\section*{From three- to two-dimensional variable-range hopping in a thin switching film}

\textbf{Student:} My claim is that a thin oxide film has a thickness, so it is three-dimensional. Why should its hopping conduction ever follow a two-dimensional law?

\textbf{Lecturer:} Because the dimension that matters is that of the region an electron searches for its next site. That region grows on cooling. Once its radius reaches the film thickness $d$, further growth adds sites sideways and none above or below. I will show that this happens near
\begin{equation}
T_x = T_0\left(\frac{3\xi}{8d}\right)^4 ,
\label{eq:claim}
\end{equation}
where $\xi$ is the localisation length and $T_0$ the temperature in the three-dimensional Mott law, $\ln G=\mathrm{const}-(T_0/T)^{1/4}$, for the conductance $G$. Above $T_x$ the film tends to the $T^{-1/4}$ law, below it to the $T^{-1/3}$ law.

\textbf{Student:} In my memory cell the current runs from the bottom electrode to the top one. Does the claim cover that?

\textbf{Lecturer:} No. Across the film the whole path has length $d$, and one hop of length $d$ completes it. A law for long chains of hops cannot be derived there once the hop length equals $d$. So the first premise is that the current flows in the plane of the film, between side contacts whose separation is much larger than any hop length we meet. The two faces are insulating, and the film is laterally uniform, with no conducting filament.

\textbf{Student:} And the other premises?

\textbf{Lecturer:} There are four.

\begin{enumerate}
\item Localised states are spread at random with uniform density. Their number per volume and energy, $g$, is constant over the energies used in hopping. Interactions between the electrons are left out.
\item Wave-function amplitudes fall as $e^{-r/\xi}$, the same in all directions, with $\xi<d$. Probabilities therefore fall as $e^{-2r/\xi}$.
\item The applied field is weak, and a hop of length $R$ that climbs by an energy $W$ has a rate proportional to $e^{-F}$, with
\begin{equation}
F=\frac{2R}{\xi}+\frac{W}{k_BT}.
\label{eq:F}
\end{equation}
\item The conductance is set by the most favourable compromise between distance and energy, so $\ln G=\mathrm{const}-S$, where $S$ is the minimum of $F$ over $R$. The temperature dependence of the prefactor is left out.
\end{enumerate}

\textbf{Student:} You have two variables, $R$ and $W$, and you minimise over one. If I may choose them freely, I take both to be zero.

\textbf{Lecturer:} You may not, because a site has to be there. If $V(R)$ is the volume within reach, the expected number of states in it within an energy interval of width $W$ is $gWV$. I set this number to one:
\begin{equation}
W=\frac{1}{g\,V(R)} .
\label{eq:W}
\end{equation}
A short reach means few candidates and a high climb. This is the convention that fixes the numerical factors below.

\textbf{Student:} Then do the thick film first.

\textbf{Lecturer:} For $R\ll d$ the region is a full sphere for nearly all starting sites, so $V=4\pi R^3/3$ and
\begin{equation}
F=\frac{2R}{\xi}+\frac{3}{4\pi g k_BT R^3}.
\end{equation}
The first term is linear in $R$ and the second is convex, so a stationary point is the minimum. Setting the derivative to zero gives
\begin{equation}
\frac{2}{\xi}=\frac{9}{4\pi g k_BT R^4}
\quad\Rightarrow\quad
R^4=\frac{9\,\xi}{8\pi g k_BT}.
\label{eq:R3}
\end{equation}
Multiply the first form by $R/3$. The right side becomes the energy term of $F$, so that term equals $2R/(3\xi)$ at the minimum. Hence
\begin{equation}
S=\frac{2R}{\xi}+\frac{2R}{3\xi}=\frac{8R}{3\xi}.
\label{eq:S3}
\end{equation}
Since $R\propto T^{-1/4}$, we may write $S=(T_0/T)^{1/4}$. Raising $8R/(3\xi)$ to the fourth power and inserting $R^4$ gives
\begin{equation}
T_0=\left(\frac{8}{3\xi}\right)^4\frac{9\,\xi}{8\pi g k_B}
=\frac{8^3}{9\pi\, g k_B\xi^3}.
\label{eq:T0}
\end{equation}
Equation (\ref{eq:S3}), solved for the hop length, reads
\begin{equation}
R=\frac{3}{8}\,\xi\left(\frac{T_0}{T}\right)^{1/4}.
\label{eq:hop}
\end{equation}

\textbf{Student:} So $R$ grows on cooling, and you set $R=d$.

\textbf{Lecturer:} Yes. Then $(T_0/T_x)^{1/4}=8d/(3\xi)$, and the fourth power gives equation (\ref{eq:claim}). With $T_0$ inserted,
\begin{equation}
T_x=\frac{9\,\xi}{8\pi g k_B d^4}.
\label{eq:Txg}
\end{equation}

\textbf{Student:} That was quick, and I object twice. You have not shown that the law on the other side is $T^{-1/3}$. And why $R=d$? A site in the middle of the film touches both faces when $R=d/2$. With your fourth power, that choice raises the temperature by a factor of 16.

\textbf{Lecturer:} Both objections are fair. The first is short. For $R\gg d$ the reachable region is close to a disc of radius $R$ and height $d$, so $V=\pi R^2d$ and
\begin{equation}
F=\frac{2R}{\xi}+\frac{1}{\pi g d\,k_BT R^2}.
\end{equation}
This is again a linear term plus a convex one. The stationary point obeys
\begin{equation}
\frac{2}{\xi}=\frac{2}{\pi g d\,k_BT R^3}
\quad\Rightarrow\quad
R^3=\frac{\xi}{\pi g d\,k_BT}.
\end{equation}
Multiplying the first form by $R/2$ shows that the energy term equals $R/\xi$. Therefore
\begin{equation}
S=\frac{3R}{\xi}=\left(\frac{T_2}{T}\right)^{1/3},
\qquad
T_2=\frac{27}{\pi g d\,k_B\xi^2}.
\label{eq:S2}
\end{equation}

\textbf{Student:} Good, that is the $T^{-1/3}$ law. But then I have a better criterion than yours. The two laws must agree somewhere, so I equate the two values of $S$.

\textbf{Lecturer:} Let us see what it gives. From $(T_0/T)^{1/4}=(T_2/T)^{1/3}$ we get, after raising both sides to the twelfth power, $T_0^3/T^3=T_2^4/T^4$, so $T=T_2^4/T_0^3$. The ratio of the two constants is
\begin{equation}
\frac{T_2}{T_0}=\frac{27}{\pi g d\,k_B\xi^2}\cdot\frac{9\pi g k_B\xi^3}{8^3}=\frac{3^5}{8^3}\,\frac{\xi}{d},
\end{equation}
and your temperature is
\begin{equation}
T_{=}=T_0\left(\frac{3^5\xi}{8^3d}\right)^4=\left(\frac{3^4}{8^2}\right)^4T_x .
\label{eq:Teq}
\end{equation}
That is 2.57 times $T_x$, with the same dependence on $\xi$, $d$ and $T_0$.

\textbf{Student:} So my criterion and yours differ by more than a factor of two. Which one is right?

\textbf{Lecturer:} Neither can be judged from the two limiting laws, because each was derived for a region that the film does not have at $R\approx d$. So let us count the reachable volume properly, for every $R$.

Put the starting site at height $z$, with $0<z<d$. Cut the sphere around it into horizontal slices. The slice at vertical displacement $u$ has area $\pi(R^2-u^2)$ and lies inside the film if $0<z+u<d$. For starting heights spread evenly over the thickness, the fraction that satisfies this is $1-|u|/d$ when $|u|<d$, and zero otherwise. I use the volume averaged over starting heights in equation (\ref{eq:W}); that is one further premise. For $R\le d$,
\begin{equation}
V=2\int_0^R\pi(R^2-u^2)\left(1-\frac{u}{d}\right)du
=\frac{4\pi R^3}{3}-\frac{\pi R^4}{2d}.
\label{eq:Vin}
\end{equation}
For $R\ge d$ the integral stops at $u=d$:
\begin{equation}
V=2\int_0^d\pi(R^2-u^2)\left(1-\frac{u}{d}\right)du
=\pi R^2d-\frac{\pi d^3}{6}.
\label{eq:Vout}
\end{equation}

\textbf{Student:} At $R=d$ the first gives $4\pi d^3/3-\pi d^3/2=5\pi d^3/6$, and the second gives $\pi d^3-\pi d^3/6$, which is the same. The slopes are $4\pi d^2-2\pi d^2$ and $2\pi d^2$, also the same. So the pieces join smoothly enough to differentiate once. And for small and large $R$ I recover your sphere and your disc.

\textbf{Lecturer:} Exactly the checks I wanted. Your point about $R=d/2$ is answered here too: the formula for $V$ does not change at that radius. A site in the middle is first cut there, but sites near a face have been cut from the start. The form of $V$ changes at $R=d$.

\textbf{Student:} A change of formula is not yet a change of temperature law. And with this complicated $V$, how do you know that $F$ has a single minimum?

\textbf{Lecturer:} It is enough that $1/V$ is convex, which holds if $2(V')^2-VV''>0$. Write $x=R/d$ and measure $V$ in units of $d^3$. The two branches give
\begin{equation}
2(V')^2-VV''=
\left\{
\begin{array}{ll}
\pi^2x^4\left[5(x-2)^2+\frac{4}{3}\right], & x<1,\\
\pi^2\left(6x^2+\frac{1}{3}\right), & x>1.
\end{array}
\right.
\end{equation}
Both are positive, and $V'$ is continuous at $x=1$, so $1/V$ is convex throughout. Its slope $-V'/V^2$ runs from $-\infty$ at small $x$ to zero at large $x$. There is thus one minimum of $F$ at each temperature, where
\begin{equation}
\frac{2}{\xi}=\frac{V'(R)}{g k_BT\,V(R)^2}.
\label{eq:stat}
\end{equation}
Because $V'/V^2$ falls with $R$, a lower $T$ requires a larger $R$. The film passes through all values of $R/d$ in order as it cools.

\textbf{Student:} Then tell me which power of temperature I would read off at a given $R/d$.

\textbf{Lecturer:} Define the local power
\begin{equation}
p=-\frac{d\ln S}{d\ln T}.
\end{equation}
It is $1/4$ for the first law and $1/3$ for the second. When $T$ changes, the optimal $R$ shifts as well, but $F$ is stationary in $R$, so that shift contributes nothing to first order. What remains is the explicit dependence on $T$:
\begin{equation}
\frac{dS}{dT}=-\frac{W}{k_BT^2}
\quad\Rightarrow\quad
p=\frac{W/k_BT}{S}.
\end{equation}
Now let $n=d\ln V/d\ln R$, which acts as the effective dimension of the searched region. Multiply equation (\ref{eq:stat}) by $R$ and use $W=1/(gV)$. The result is $2R/\xi=n\,W/k_BT$. Hence $S=(n+1)W/k_BT$, and
\begin{equation}
p=\frac{1}{n+1}.
\end{equation}

\textbf{Student:} So $n=3$ gives $1/4$ and $n=2$ gives $1/3$. In between I just differentiate your $V$?

\textbf{Lecturer:} Yes. With $x=R/d$,
\begin{equation}
p=
\left\{
\begin{array}{ll}
\displaystyle\frac{8-3x}{32-15x}, & x\le 1,\\
\displaystyle\frac{6x^2-1}{18x^2-1}, & x\ge 1.
\end{array}
\right.
\label{eq:p}
\end{equation}
The first line starts at $1/4$ for $x\to0$, and the second tends to $1/3$ for $x\to\infty$. At $x=1$ both give $p=5/17$, or 0.2941. The midpoint of $1/4$ and $1/3$ is $7/24$, or 0.2917. At $R=d$ the local power is therefore close to halfway between the two laws. That is the reason for choosing $R=d$ rather than $R=d/2$.

\textbf{Student:} You have moved the goalposts. The $R$ in $T_x$ came from the full sphere, equation (\ref{eq:hop}). In the clipped volume the hop length reaches $d$ at another temperature.

\textbf{Lecturer:} It does, and we can calculate it. At $R=d$ we have $V=5\pi d^3/6$ and $V'=2\pi d^2$. Equation (\ref{eq:stat}) then gives a temperature $T_*$ with
\begin{equation}
k_BT_*=\frac{1}{2}\,\frac{\xi}{g}\,\frac{2\pi d^2}{(5\pi d^3/6)^2}
=\frac{36\,\xi}{25\pi g d^4}.
\end{equation}
Dividing by equation (\ref{eq:Txg}),
\begin{equation}
\frac{T_*}{T_x}=\frac{36}{25}\cdot\frac{8}{9}=\frac{32}{25}.
\label{eq:Tstar}
\end{equation}
So the simple formula places the crossover lower than the clipped-volume model does, by a factor of 1.28. That is what the word ``near'' means in our result.

\textbf{Student:} Then I accept the scale. What does the fourth power do if I double the thickness?

\textbf{Lecturer:} With $g$ and $\xi$ unchanged, $T_0$ is unchanged and $T_x$ falls by a factor of 16. If you change $\xi$ at fixed $g$, however, use equation (\ref{eq:Txg}). There $T_x$ is proportional to $\xi$ itself, because $T_0$ contains $\xi^{-3}$.

\textbf{Student:} Now give me numbers for an HfO$_x$ layer.

\textbf{Lecturer:} I take a model layer of that kind, with thickness 5 nm, an assumed localisation length of 0.5 nm and an assumed density of states of 0.1 per eV and nm$^3$. The temperatures that follow belong to this model. Equation (\ref{eq:T0}) gives $T_0$ = 1.68 × 10⁷ K. The length factor $3\xi/(8d)$ is 0.0375, and its fourth power brings the crossover down to
\begin{center}
$T_x$ = 33.2 K.
\end{center}

\textbf{Student:} A huge $T_0$ does not put the crossover at a huge temperature, then. How high is the climb at $T_x$?

\textbf{Lecturer:} In the full-sphere estimate, $W=3/(4\pi g d^3)$, which is 19.1 meV, or 6.67 times $k_BT_x$. The clipped-volume model puts $R=d$ at $T_*$ = 42.6 K.

\textbf{Student:} And if I measure at 300 K and at 10 K, do I see the two pure laws?

\textbf{Lecturer:} Solve equation (\ref{eq:stat}) at each temperature and insert $x$ into equation (\ref{eq:p}).

\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $R/d$ & local power $p$\\
\hline
300 & 0.599 & 0.270\\
10 & 1.51 & 0.317
\end{tabular}
\end{center}

At the higher temperature $p$ lies between $1/4$ and $5/17$, on the three-dimensional side. At the lower one it lies between $5/17$ and $1/3$, on the two-dimensional side. In this model layer the change of law is gradual, and $T_x$ marks the temperature scale on which it takes place.

Temperature is varied in the plot, which shows the local power $p$ of the clipped-volume model with $d$ = 5 nm, $\xi$ = 0.5 nm and $g$ = 0.1 per eV and nm$^3$ held fixed. On cooling, $p$ moves smoothly away from the three-dimensional value $1/4$ and towards the two-dimensional value $1/3$, and it reaches neither within the range shown.

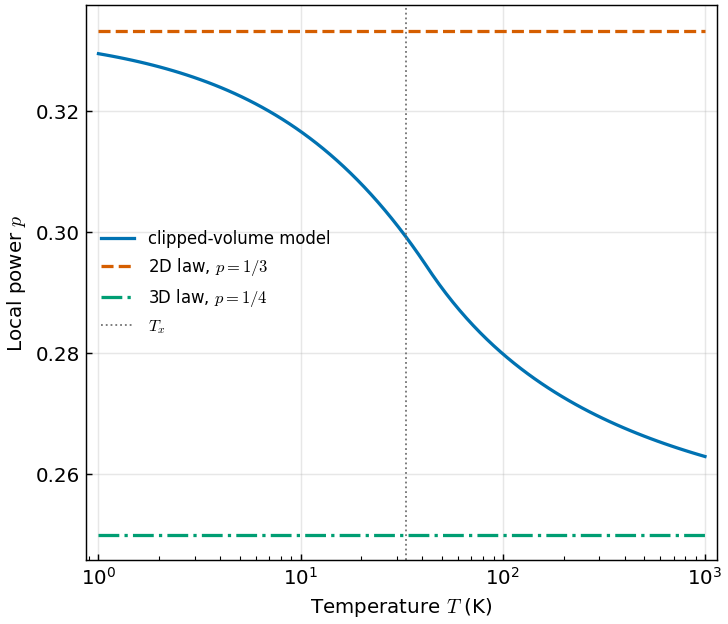

